\paragraph{On the premises.}
Set $\hbar=1$ and let a suddenly created core hole couple linearly to bosonic pair excitations of energy $\omega$, initially in their ground state. With couplings $g_q$, the pair spectrum is $\beta(\omega)=\sum_q g_q^2\,\delta(\omega-\omega_q)$. Completing the square lowers the hole energy by $g_q^2/\omega_q$ per mode, so the relaxation energy is $E_R=\int_0^\infty d\omega\,\beta(\omega)/\omega$. The loss $\varepsilon$ is counted from the relaxed threshold, and lifetime broadening is left out. For $\beta(\omega)=\alpha\omega e^{-\omega/\xi}$ with $\alpha,\xi>0$,
\begin{equation}
G(t)=\exp\left[-\int_0^\infty d\omega\,\frac{\beta(\omega)}{\omega^2}\left(1-e^{-i\omega t}\right)\right]=(1+i\xi t)^{-\alpha}.
\end{equation}
To see this, differentiate the integral in $t$: the result is $i\alpha\xi/(1+i\xi t)$, which integrates from $t=0$ to $\alpha\ln(1+i\xi t)$. The line shape is
\begin{equation}
A(\varepsilon)=\frac{1}{2\pi}\int_{-\infty}^{\infty}dt\,e^{i\varepsilon t}G(t).
\end{equation}

\paragraph{Wrong attempt: the final prefactor is false.}
Take $\varepsilon>0$ and $0<\alpha<1$. Wrap the contour around the cut $t=i(1+u)/\xi$, $u>0$. There $1+i\xi t=-u$, with phase $e^{i\pi}$ on the right side and $e^{-i\pi}$ on the left. The path descends on the left and climbs on the right, so
\begin{equation}
A(\varepsilon)=\frac{\sin\pi\alpha}{\pi\xi}\,e^{-\varepsilon/\xi}\int_0^\infty du\,u^{-\alpha}e^{-\varepsilon u/\xi}
=\frac{\sin\pi\alpha}{\pi}\,\Gamma(1-\alpha)\,\frac{\varepsilon^{\alpha-1}e^{-\varepsilon/\xi}}{\xi^\alpha}.
\end{equation}
``By reflection'' the prefactor is then shortened to give
\begin{equation}
A_{\rm wrong}(\varepsilon)=\frac{\varepsilon^{\alpha-1}e^{-\varepsilon/\xi}}{\Gamma(1-\alpha)\,\xi^\alpha}.
\end{equation}

\paragraph{The symptom.}
Since $G(0)=1$, the area must be one. Instead,
\begin{equation}
\int_0^\infty d\varepsilon\,A_{\rm wrong}(\varepsilon)=\frac{\Gamma(\alpha)}{\Gamma(1-\alpha)}.
\end{equation}
At $\alpha=1/2$ this ratio is one, so a check at that value misses the fault.

The wrong area falls steadily with $\alpha$ and meets the required value of one only at $\alpha=1/2$, lying above it for smaller $\alpha$ and below it for larger. The figure shows $\int_0^\infty d\varepsilon\,A_{\rm wrong}(\varepsilon)$ against $\alpha$ on a logarithmic vertical scale; the curve is the same for every $\xi$.

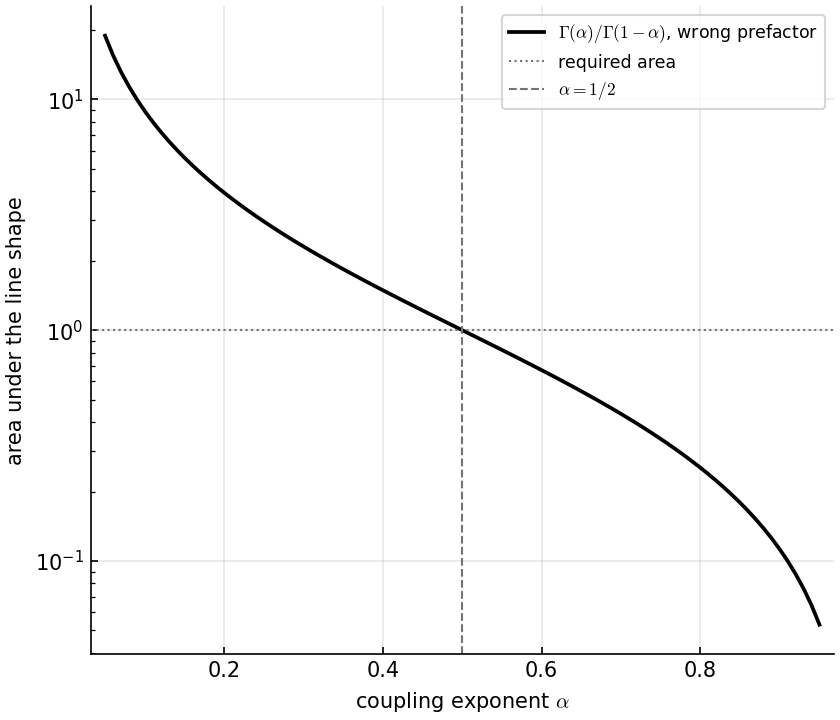

\paragraph{The faulty line.}
The contour integral is sound; the shortening is not. Reflection reads $\Gamma(\alpha)\Gamma(1-\alpha)=\pi/\sin\pi\alpha$, hence
\begin{equation}
\frac{\sin\pi\alpha}{\pi}\,\Gamma(1-\alpha)=\frac{1}{\Gamma(\alpha)},
\end{equation}
whereas the attempt wrote $1/\Gamma(1-\alpha)$.

\paragraph{The mended derivation.}
With the right prefactor,
\begin{equation}
A(\varepsilon)=\frac{\varepsilon^{\alpha-1}e^{-\varepsilon/\xi}}{\Gamma(\alpha)\,\xi^\alpha}\quad(\varepsilon>0),\qquad A(\varepsilon)=0\quad(\varepsilon<0).
\end{equation}
The restriction $\alpha<1$ can now be dropped. For every $\alpha>0$ the Gamma integral gives
\begin{equation}
\int_0^\infty d\varepsilon\,A(\varepsilon)e^{-i\varepsilon t}
=\frac{(1/\xi+it)^{-\alpha}}{\xi^\alpha}=(1+i\xi t)^{-\alpha},
\end{equation}
and uniqueness of the Fourier transform fixes $A$. Setting $t=0$ gives unit area. For the moments, expand
\begin{equation}
\ln G(t)=-i\alpha\xi t-\tfrac12\alpha\xi^2t^2+\dots
\end{equation}
and compare with $-i\langle\varepsilon\rangle t-\tfrac12\sigma^2t^2+\dots$:
\begin{equation}
\langle\varepsilon\rangle=\alpha\xi=E_R,\qquad \sigma^2=\alpha\xi^2.
\end{equation}

\paragraph{The size of the error.}
Give a model narrow-band Pd $3d$ level the assumed parameters $\alpha=0.2$ and $\xi=2$\,eV. The wrong area is 3.94 instead of 1. The integral $\int_0^\infty d\varepsilon\,\varepsilon A_{\rm wrong}$, read as the relaxation energy, gives 1.58\,eV; the model's value is 0.400\,eV. Dividing by the wrong area restores the mean, because the false prefactor cancels. The correct standard deviation is 0.894\,eV.